FOURTH-POWER RELAXATION LAW OF A VOLATILE METAL FILAMENT

Result

After the bias is removed, a filament of radius r that reshapes by capillary surface diffusion ruptures after

  τ = C r⁴/B.

B is the surface-transport coefficient and C is a pure number set by the scaled initial shape. At fixed length, resistivity, B and C this gives τ ∝ R_on⁻², and τ ∝ I_c² if R_on ∝ 1/I_c.

1. Premises and conventions

(a) The filament is a solid of revolution about the z axis with local radius h(z,t). Its whole side surface is free; contact with the substrate is left out of the model.
(b) The surface energy γ per area is isotropic and constant.
(c) Atoms move along the surface only. There is no evaporation, bulk diffusion, reaction or electric driving force after the bias is removed.
(d) The temperature T, surface diffusivity D_s, areal density ν of mobile atoms and atomic volume Ω are constant.
(e) The initial shape is a cylinder with a periodic modulation, h = r[1 + ε cos(qz/r)], 0 < ε < 1. The numbers q and ε are the same for all filaments compared.
(f) The filament evolves as a section of an infinite periodic cylinder. Its length L enters the resistance but not the evolution.
(g) The equation of motion fixes the evolution uniquely from the initial shape, up to rupture. Rupture means that h reaches zero somewhere; τ is the time from removal of the bias to rupture.

Subscripts z and t on h and K denote partial derivatives. Curvature is positive for a convex surface. Write w = √(1 + h_z²), so that an arc element along the profile is ds = w dz.

2. Chemical potential

Surface area and volume are

  A = ∫ 2πh w dz,  V = ∫ πh² dz.

Vary h by δh, with δh vanishing at the ends of the interval:

  δA = 2π ∫ [w δh + (h h_z/w) δh_z] dz
   = 2π ∫ [w − ∂_z(h h_z/w)] δh dz,
  δV = 2π ∫ h δh dz.

The second line for δA follows by integration by parts. The local area gained per volume added is therefore

  K = [w − ∂_z(h h_z/w)]/h.

Since w_z = h_z h_zz/w, the derivative is

  ∂_z(h h_z/w) = h_z²/w + h h_zz/w³.

With w − h_z²/w = 1/w this gives

  K = 1/(h w) − h_zz/w³.

K is the sum of the two principal curvatures. Adding one atom adds the volume Ω, so the capillary part of the chemical potential is

  μ = γΩK.

3. Equation of motion

The Nernst–Einstein relation with constant mobility D_s/(k_B T) gives the surface flux, in atoms per length and time:

  J = −(D_s ν/(k_B T)) ∂μ/∂s = −(D_s νγΩ/(k_B T)) K_z/w.

The number of atoms crossing a plane z per time is 2πhJ. Conservation of volume requires

  ∂_t(πh²) = −Ω ∂_z(2πhJ).

Insert J and divide by 2πh:

  h_t = (B/h) ∂_z[(h/w) K_z],  B = D_s γΩ²ν/(k_B T).

B has the dimension length⁴/time.

4. Scaling

Put z = r x, h = r H(x,θ), t = (r⁴/B) θ. Then:

  h_z = H_x, so w keeps its form;
  K = K̂/r, where K̂ is the curvature formula applied to H(x);
  K_z = K̂_x/r²;
  right side = (B/r³)(1/H) ∂_x[(H/w) K̂_x];
  left side = r H_θ B/r⁴ = (B/r³) H_θ.

The factor B/r³ cancels:

  H_θ = (1/H) ∂_x[(H/w) K̂_x].

Neither r nor B remains. The initial condition H = 1 + ε cos(qx) does not contain them either. By uniqueness, all filaments with the same q and ε have the same H(x,θ). If H reaches zero at θ = C(q,ε), then

  τ = C(q,ε) r⁴/B.

Role of the length. Two whole cylinders with equal L and different r are not geometrically similar, because L/r differs. What is similar here is the periodic cell, whose length 2πr/q grows in proportion to r. If the ends did influence rupture, scaling would give τ = (r⁴/B) F(L/r), and with u = L/r

  d ln τ/d ln r = 4 − d ln F/d ln u.

Premise (f) makes F constant and leaves the exponent 4.

5. The constant C from linear stability

Let h = r + δ(t) cos(kz), with δ small against r and 1/k. To first order in δ, w = 1 and

  K = 1/h − h_zz = 1/r + (k² − 1/r²) δ cos(kz).

Since K_z is already of first order, the factor h in front of it may be replaced by r. The equation of motion becomes

  dδ/dt = B k²(1/r² − k²) δ.

With q = kr the growth rate is

  σ = (B/r⁴) q²(1 − q²).

Modulations with 0 < q < 1 grow; their wavelength exceeds the circumference 2πr. Setting the derivative of q²(1 − q²) to zero gives 2q − 4q³ = 0, hence q² = 1/2 and

  σ_max = B/(4r⁴),  λ = 2π√2 r.

Take this fastest mode as the initial modulation. The linear law gives δ = εr exp(σ_max t). As a closure of the model, continue this law until δ = r, where the trough radius r − δ vanishes:

  τ = (4r⁴/B) ln(1/ε),  C = 4 ln(1/ε).

The closure fixes the value of C. The power r⁴ rests on section 4, which uses the full nonlinear equation.

Condition on ε. If the absolute amplitude δ₀ were the same for all radii, then ε = δ₀/r and

  d ln τ/d ln r = 4 + 1/ln(r/δ₀).

The pure fourth power thus needs the same relative amplitude ε at every radius.

6. From radius to resistance and current

Further premises: the on-state is ohmic, its resistance is that of the mean cylinder, the resistivity ρ does not depend on r, and no series resistance is included. Then

  R_on = ρL/(πr²),  r⁴ = ρ²L²/(π²R_on²),

and

  τ = C ρ²L²/(π²B R_on²).

At fixed ρ, L, B and C, τ ∝ R_on⁻².

Let programming at compliance current I_c stop when the voltage across the filament has fallen to a value V_c that does not depend on I_c. Then R_on = V_c/I_c and

  r² = ρL I_c/(πV_c),
  τ = C ρ²L² I_c²/(π²B V_c²).

Hence r ∝ I_c^(1/2) and τ ∝ I_c². Doubling I_c halves R_on, doubles the cross-section and multiplies τ by 4.

7. Numerical illustration: model of a lateral Ag switch on SiO₂

The switch is represented by a free metal cylinder between two electrodes. The material parameters below are assumed, so the times are those of the model.

Given conditions:
  T = 300 K
  L = 200 nm
  I_c = 0.2 mA

Assumed parameters:
  V_c = 0.1 V
  ρ = 100 Ω nm
  γ = 1 J/m²
  Ω = 0.017 nm³
  ν = 10 nm⁻²
  D_s = 1000 nm²/s
  ε = 0.1

Step 1, resistance and radius:
  R_on = V_c/I_c = 500 Ω
  r = √(ρL/(πR_on)) = 3.57 nm

Step 2, fastest mode:
  λ = 2π√2 r = 31.7 nm
  L/λ = 6.31

Step 3, transport coefficient:
  B = D_s γΩ²ν/(k_B T) = 698 nm⁴/s

Step 4, relaxation time:
  C = 4 ln(1/ε) = 9.21
  τ = C r⁴/B = 2.14 s

Step 5, twice the compliance current, all else equal:
  I_c = 0.400 mA
  R_on = 250 Ω
  r = 5.05 nm
  τ = 8.56 s

Both times lie between 1 s and 10 s, and their ratio is 4, as τ ∝ I_c² requires.

With the same relative amplitude ε = 0.1 at every current, τ follows a straight line of slope 2, whereas with the same absolute amplitude δ₀ = 0.357 nm it rises more steeply. Plotted is τ against I_c on logarithmic axes, with T, L, V_c and the material parameters held at the values above. The curves cross at I_c = 0.2 mA, where δ₀/r equals ε.

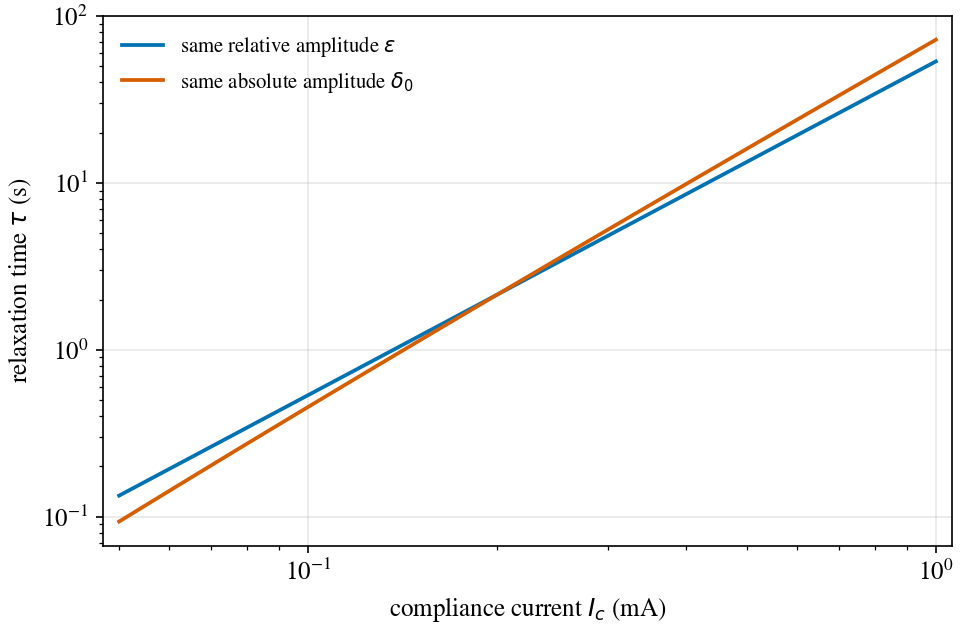

